# Does leftover junction potential at the foil surfaces shift the dead-layer intercept in electron holography?

**Question**

I am modelling the holographic phase step across a silicon p-n junction with a built-in potential of 0.9 V, at an accelerating voltage of 200 kV. For a foil of thickness $t$ with an electrically dead layer of thickness $d$ on each face, I use

$$\Delta\varphi_0=C_E V_j\,(t-2d),\qquad C_E=\frac{2\pi e}{\lambda\,\gamma m v^2}.$$

Plotted against $t$, this is a straight line that crosses zero at $t=2d$, so I would read $d$ from the crossing.

The derivation takes the surfaces to be equipotentials, with no fringing field outside. Suppose a small fraction $s$ of the junction potential survives in the dead layers, right up to the surface. Is the error just the extra potential inside those thin layers? My assumed values are $t=$ 300 nm, $d=$ 25 nm and $s=$ 0.02. The junction belongs to a row of alternating p and n stripes, each with an assumed width $L=$ 500 nm, and I take the step between stripe centres.

---

**Answer**

No. The leftover potential also creates a field in the vacuum, and that field reaches out to distances set by $L$, not by $d$. With your values it contributes more phase than the dead layers do. It moves the zero crossing and leaves the slope of the line unchanged.

## Where the assumption enters

Take $z$ along the beam and normal to the foil, and $x$ across the junction. Here $e>0$, $m$ is the electron rest mass, $v$ the electron speed, $\gamma$ the Lorentz factor and $\lambda=h/(\gamma mv)$. Phases are in radians, and a higher electrostatic potential gives a larger phase.

At fixed total energy, a potential $V$ raises the electron's kinetic energy by $eV$. Since $dE/dp=v$, its momentum rises by $eV/v$ to first order in $V$. Along a straight path, with an unperturbed reference wave, the phase is therefore

$$\varphi(x)=C_E\int_{-\infty}^{\infty}V(x,z)\,dz,\qquad C_E=\frac{e}{\hbar v}.$$

This is the same constant as yours, as substituting $\lambda$ shows. Its value here is 0.00729 rad/(V nm).

The integral runs through the vacuum as well as the foil. Let $\Delta V(z)$ be the potential at the centre of the n stripe minus that at the centre of the p stripe. Your formula needs

- $\Delta V=V_j$ in the live core, of thickness $t-2d$;
- $\Delta V=0$ in both dead layers;
- $\Delta V=0$ in the vacuum.

If the surfaces are equipotentials, the third condition follows from the second: the bounded solution of Laplace's equation above a plane at constant potential is a constant. Once the surface potential differs between the two stripe centres, both conditions fail together.

## The correction

Let the potential step be $sV_j$ throughout each dead layer and at its surface. I take the foil to be flat and uniform, the steps between stripes to be abrupt, and the stripe pattern to extend far in both lateral directions. The mean inner potential and the surface dipole are the same on p and n, so they cancel in the difference.

**Dead layers.** Two layers of thickness $d$ add $2sd\,V_j$ to the projected potential difference.

**Vacuum.** Put the junction at $x=0$, with the n stripe at $0<x<L$, and measure $z$ outward from one surface. Apart from a lateral mean that cancels in the step, the surface potential is a square wave of values $\pm sV_j/2$ and period $2L$:

$$V(x,0)=\frac{2sV_j}{\pi}\sum_{n\ \text{odd}}\frac{1}{n}\sin\frac{n\pi x}{L}.$$

Laplace's equation makes each term decay as $e^{-n\pi z/L}$. Integrating that factor over $z$ from 0 to infinity gives $L/(n\pi)$, so the projected vacuum potential above one surface is

$$P(x)=\frac{2sV_jL}{\pi^2}\sum_{n\ \text{odd}}\frac{1}{n^2}\sin\frac{n\pi x}{L}.$$

At the stripe centre, $x=L/2$, the sum becomes Catalan's constant,

$$G=1-\frac1{3^2}+\frac1{5^2}-\cdots,$$

which is 0.9160. Because $P$ is odd in $x$, the difference between the two stripe centres is $2P(L/2)=4GsV_jL/\pi^2$. The second surface doubles it.

Adding core, dead layers and vacuum gives

$$\boxed{\Delta\varphi=C_EV_j\left[t-2d+s\left(2d+\frac{8G}{\pi^2}L\right)\right]}$$

The correction is linear in $s$, and setting $s=0$ restores your formula.

## How large it is here

Each contribution can be written as an effective length multiplied by $C_EV_j$:

| Region | Effective length (nm) | Phase step (rad) |
|---|---:|---:|
| Live core | 250 | 1.64 |
| Both dead layers | 1 | 0.00656 |
| Vacuum on both sides | 7.42 | 0.0487 |

Together, the last two rows raise the step by 3.4 % of the uncorrected value. The vacuum part is 7.4 times the dead-layer part. That ratio is $4GL/(\pi^2d)$, which does not depend on $s$.

These sizes belong to the model with your assumed $t$, $d$, $s$ and $L$.

## What happens to the intercept

If $d$, $s$ and $L$ stay the same from one foil thickness to the next, the slope of $\Delta\varphi$ against $t$ is still $C_EV_j$. The junction potential obtained from the slope is therefore unaffected. The crossing on the thickness axis moves to

$$t_0=2d-s\left(2d+\frac{8G}{\pi^2}L\right).$$

Reading $t_0/2$ as the dead-layer thickness would give 20.8 nm instead of 25 nm, an underestimate of 17 %. The relative error is larger than that of the phase step because the same added length is now compared with $2d$ instead of $t-2d$.

The apparent dead layer vanishes altogether at

$$s_0=\frac{d}{d+4GL/\pi^2},$$

which is 0.119 for your dimensions. A crossing at zero thickness therefore does not prove that dead layers are absent.

The apparent dead layer $t_0/2$ falls more steeply with $s$ when the stripes are wider, as the plot shows for three stripe widths $L$ at a fixed true thickness $d=$ 25 nm. All three lines start at the true value for $s=0$, and the one for your $L=$ 500 nm reaches zero at $s_0$.

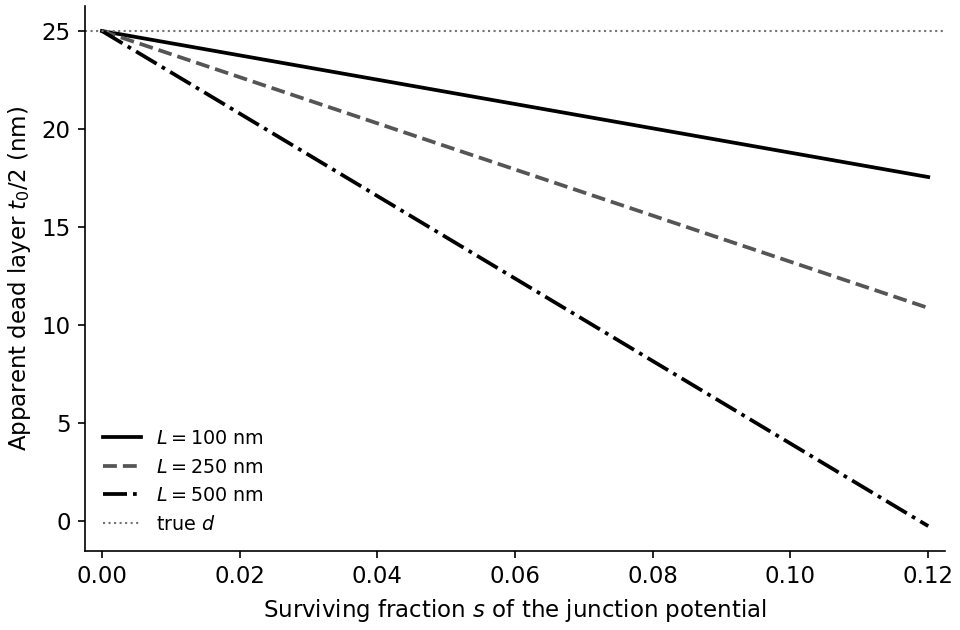

## Separating $s$ from $d$

The straight line cannot do this by itself: its crossing is one number that depends on both unknowns. The shape of the phase within a stripe supplies a second equation.

Inside the n stripe, the core and dead-layer phases are constant, while the vacuum phase is not. Differentiating $P$ and using $\sum_{n\ \text{odd}}\cos(n\theta)/n=\tfrac12\ln\cot(\theta/2)$ for $0<\theta<\pi$, the two surfaces together give

$$\frac{d\varphi}{dx}=\frac{2C_EsV_j}{\pi}\ln\cot\frac{\pi x}{2L},\qquad 0<x<L.$$

This gradient changes sign at the stripe centre. Subtract its value at $x=3L/4$ from its value at $x=L/4$:

$$D=\frac{4C_EsV_j}{\pi}\ln(1+\sqrt2).$$

For your model, $D$ is 1.47 × 10⁻⁴ rad/nm. Any additional phase ramp that is linear in $x$ cancels in this subtraction.

With $A=C_EV_j$ taken from the slope of the thickness plot, the two unknowns follow in turn:

$$s=\frac{\pi D}{4A\ln(1+\sqrt2)},\qquad d=\frac{t_0+8GsL/\pi^2}{2(1-s)}.$$

So keep the thickness plot for $V_j$, and use the phase gradient within a stripe to correct its crossing before you read off $d$.